# Do all TiCl₂ sites share one pair of rates?

I take a surface titanium site that starts with two chlorine ligands. Under water each ligand is replaced by a hydroxyl group and leaves as HCl:

$$\mathrm{TiCl_2}\xrightarrow{k_1}\mathrm{Ti(OH)Cl}\xrightarrow{k_2}\mathrm{Ti(OH)_2}.$$

My premises are constant water pressure and temperature, irreversible steps, and sites that do not influence one another. The rates $k_1,k_2>0$ are then constant in time for a given site. The premise I examine here is a further one: that every site has the *same* $k_1$ and $k_2$.

## The result with identical sites

Let $p_2$ and $p_1$ be the probabilities that a site holds two ligands or one. They obey

$$\dot p_2=-k_1p_2,\qquad \dot p_1=k_1p_2-k_2p_1,\qquad p_2(0)=1,\quad p_1(0)=0.$$

The first equation gives $p_2=e^{-k_1t}$. Putting this into the second gives, for $k_1\neq k_2$,

$$p_1=\frac{k_1}{k_1-k_2}\left(e^{-k_2t}-e^{-k_1t}\right).$$

The mean number of ligands left is $n=2p_2+p_1$. I collect the exponentials:

$$n(t)=A\,e^{-k_1t}+B\,e^{-k_2t},\qquad A=\frac{k_1-2k_2}{k_1-k_2},\qquad B=\frac{k_1}{k_1-k_2}.$$

Since $B\neq0$, this is a single exponential exactly when $A=0$, that is, when $k_1=2k_2$. The excluded case $k_1=k_2=k$ has the limit $n=(2+kt)e^{-kt}$, which is not a single exponential.

Independent equivalent ligands satisfy the condition. If each leaves at rate $k$ whatever the other does, two candidates give $k_1=2k$ and the last one gives $k_2=k$. Then $n=2e^{-kt}$.

## Where the assumption enters

For one site the equations above need no second site. The assumption enters when I read $n(t)$ as the average over a surface. With angle brackets for that average, and $\theta_2=\langle p_2\rangle$,

$$\dot\theta_2=-\langle k_1p_2\rangle=-\langle k_1\rangle\theta_2-\mathrm{Cov}(k_1,p_2).$$

Identical sites make the covariance vanish, and the equation closes. With a spread of rates, $p_2=e^{-k_1t}$ is a decreasing function of $k_1$, so the covariance is negative for $t>0$. Fast sites are depleted sooner, so the sites that still hold two ligands have, on average, a lower $k_1$ than the whole surface.

## The first correction

I now let the barrier vary from site to site. To keep one parameter, I assume that a site's surroundings shift both of its barriers by the same energy $\delta$, with unchanged prefactors. I also assume that $\delta$ is Gaussian with mean zero and standard deviation $\sigma$. With Arrhenius rates,

$$k_i=k_i^0e^{u},\qquad u=-\frac{\delta}{k_BT},\qquad \langle u\rangle=0,\qquad \langle u^2\rangle=s^2,\qquad s=\frac{\sigma}{k_BT}.$$

The superscript 0 marks the rate at the mean barrier. This choice of reference matters for the sign of the correction, as I show below.

Both rates carry the same factor, so a site with shift $u$ follows the old curve on a stretched clock: its mean ligand number is $n(te^u)$, where $n$ contains $k_1^0$ and $k_2^0$. I expand in $u$ and average. The linear term vanishes, which leaves

$$\langle n\rangle=n+\frac{s^2}{2}\left(t\frac{d}{dt}\right)^2n+O(s^4).$$

For one exponential,

$$\left(t\frac{d}{dt}\right)^2e^{-kt}=\left[(kt)^2-kt\right]e^{-kt}.$$

The first correction for any $k_1^0\neq k_2^0$ is therefore

$$\Delta n=\frac{s^2}{2}\sum_{i=1}^{2}C_i\left[(k_i^0t)^2-k_i^0t\right]e^{-k_i^0t},\qquad C_1=A,\quad C_2=B,$$

with $A$ and $B$ evaluated at the reference rates. For independent equivalent ligands, with $x=k^0t$, it becomes

$$\boxed{\Delta n=s^2\,(x^2-x)\,e^{-x}}$$

It is negative for $0<x<1$ and positive for $x>1$. Relative to $n=2e^{-x}$ it equals $s^2(x^2-x)/2$, which grows without limit in $x$. So at fixed $s$ this expansion cannot be carried to arbitrarily late times as a relative correction.

The absolute correction is bounded. Setting its derivative to zero gives $x^2-3x+1=0$, so the extrema are at

$$x_\pm=\frac{3\pm\sqrt5}{2},\qquad \Delta n(x_\pm)=s^2(2\pm\sqrt5)\,e^{-x_\pm}.$$

## What the expansion leaves out

I want a bound on the remainder before I put in numbers. Let $f(u)=2\exp(-xe^u)$ and $z=xe^u$. Four derivatives give

$$f''''(u)=2g(z),\qquad g(z)=(z^4-6z^3+7z^2-z)e^{-z}.$$

The Gaussian has $\langle u^3\rangle=0$ and $\langle u^4\rangle=3s^4$. Taylor's theorem with the fourth-derivative remainder then gives

$$\left|\langle n\rangle-n-\Delta n\right|\le\frac{3s^4}{24}\,2M=\frac{s^4M}{4},\qquad M=\max_{z>0}|g(z)|.$$

The stationary points of $g$ solve $z^4-10z^3+25z^2-15z+1=0$. This quartic has four positive roots, and $g$ vanishes at both ends of the range. Comparing the four values gives $M=$ 1.12.

## Size at the process temperature

The temperature is 150 °C, so $k_BT=$ 36.5 meV. For the model I assume a barrier spread $\sigma=$ 10 meV and a rate per ligand $k^0=$ 10 s⁻¹ at the mean barrier and the chosen water pressure. The ligands are taken as independent and equivalent. These assumptions give $s=$ 0.274.

The table compares the first correction with the full Gaussian average, integrated numerically. All entries after the time are ligands per site.

| $x$ | $t$ (ms) | $n$, identical sites | $\Delta n$ | full change |
|---|---:|---:|---:|---:|
| $x_-$ | 38.2 | 1.37 | −0.0121 | −0.0118 |
| 1 | 100 | 0.736 | 0 | 4.65 × 10⁻⁴ |
| $x_+$ | 262 | 0.146 | 0.0232 | 0.0218 |

The remainder bound is 0.00158 ligands per site, smaller than the size of either extreme correction. At $x_+$ the first correction amounts to 15.9 % of the ligands that identical sites would have left. At $x_-$ it is −0.888 %. Relative to the ligands that identical sites would have left, the first correction is thus larger in size at $x_+$ than at $x_-$.

Both curves change from negative to positive near $x=1$: the plot shows the first correction and the full change against $x=k^0t$, with $\sigma=$ 10 meV and a temperature of 150 °C held fixed. Around the later maximum the first correction lies slightly above the full change.

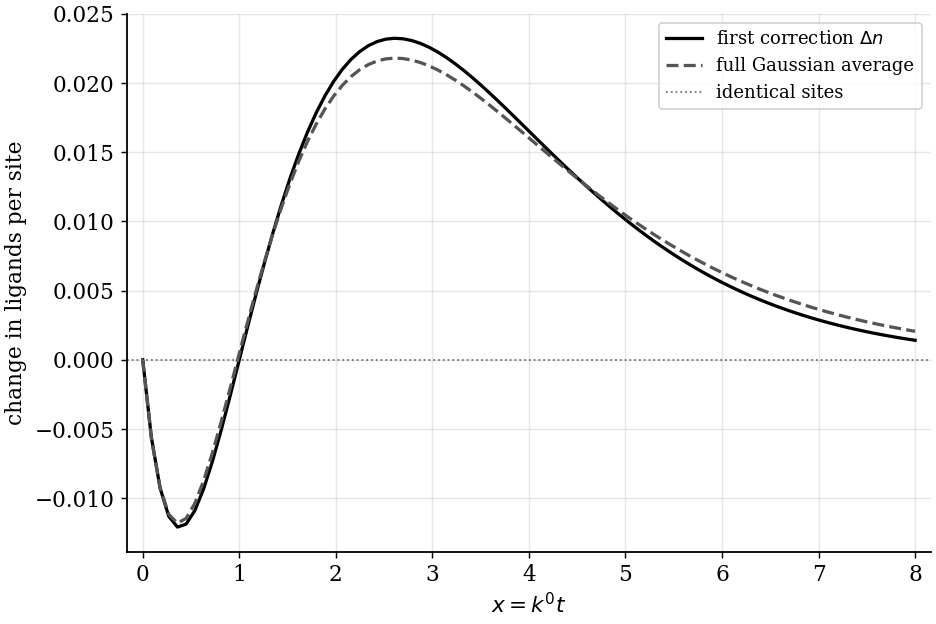

I can turn this into a pulse length. Suppose I want a fraction $\phi$ of the chlorine left. Identical sites need $x_0=\ln(1/\phi)$. Keeping $\langle n\rangle=2\phi$ to first order in $s^2$ requires an extension $\delta x$ with

$$-2e^{-x_0}\,\delta x+s^2(x_0^2-x_0)e^{-x_0}=0,\qquad \delta x=\frac{s^2}{2}x_0(x_0-1).$$

For $\phi=$ 1 %, the pulse grows from 461 ms by 62.4 ms, or 13.6 %. As a check, I put the extended pulse into the full Gaussian average and find 1.00 % of the ligands left. Without the extension the same average leaves 1.63 %.

## The sign depends on the reference rate

I could have compared with identical sites that have the *mean rate* instead of the mean barrier. For the Gaussian,

$$\langle k\rangle=k^0e^{s^2/2}.$$

With $y=\langle k\rangle t$, I put $x=ye^{-s^2/2}$ into the corrected curve and keep terms up to $s^2$:

$$\langle n\rangle=2e^{-y}+s^2y^2e^{-y}+O(s^4).$$

The negative part has gone. This agrees with Jensen's inequality: $e^{-kt}$ is convex in $k$, so its average cannot lie below its value at the mean rate. The new correction is largest at $y=2$, where it is $4s^2e^{-2}=$ 0.0407 ligands per site. A quoted correction therefore needs its reference rate beside it.

## What happens to the test for independence

For identical sites, a single exponential is equivalent to $k_1=2k_2$. With disorder, independent ligands no longer give a single exponential, so I ask which rate ratio I would wrongly infer.

Suppose I fit the identical-site formula, with apparent rates $K_1$ and $K_2$, to the initial slope and curvature of the disordered surface. The formula has

$$\dot n(0)=-K_1,\qquad \ddot n(0)=K_1^2-K_1K_2.$$

The disordered surface with independent ligands has

$$\dot n(0)=-2\langle k\rangle,\qquad \ddot n(0)=2\langle k^2\rangle=2\langle k\rangle^2e^{s^2}.$$

Equating the two pairs gives $K_1=2\langle k\rangle$ and $K_2=\langle k\rangle(2-e^{s^2})$. For $s^2<\ln2$ both are positive, and

$$\frac{K_1}{K_2}=\frac{2}{2-e^{s^2}}=2(1+s^2)+O(s^4).$$

With the assumed spread the apparent ratio is 2.17, although each ligand in the model leaves independently of its partner. The fit would tell me that the second chlorine is held back by the first exchange. What slows the decay here is the difference between sites.

So a ratio above 2 from this fit does not by itself establish coupling between the two ligands. Within the model, temperature offers a handle: if $\sigma$ is fixed, $s^2=\sigma^2/(k_BT)^2$, and the leading excess of the apparent ratio over 2 falls as $1/T^2$.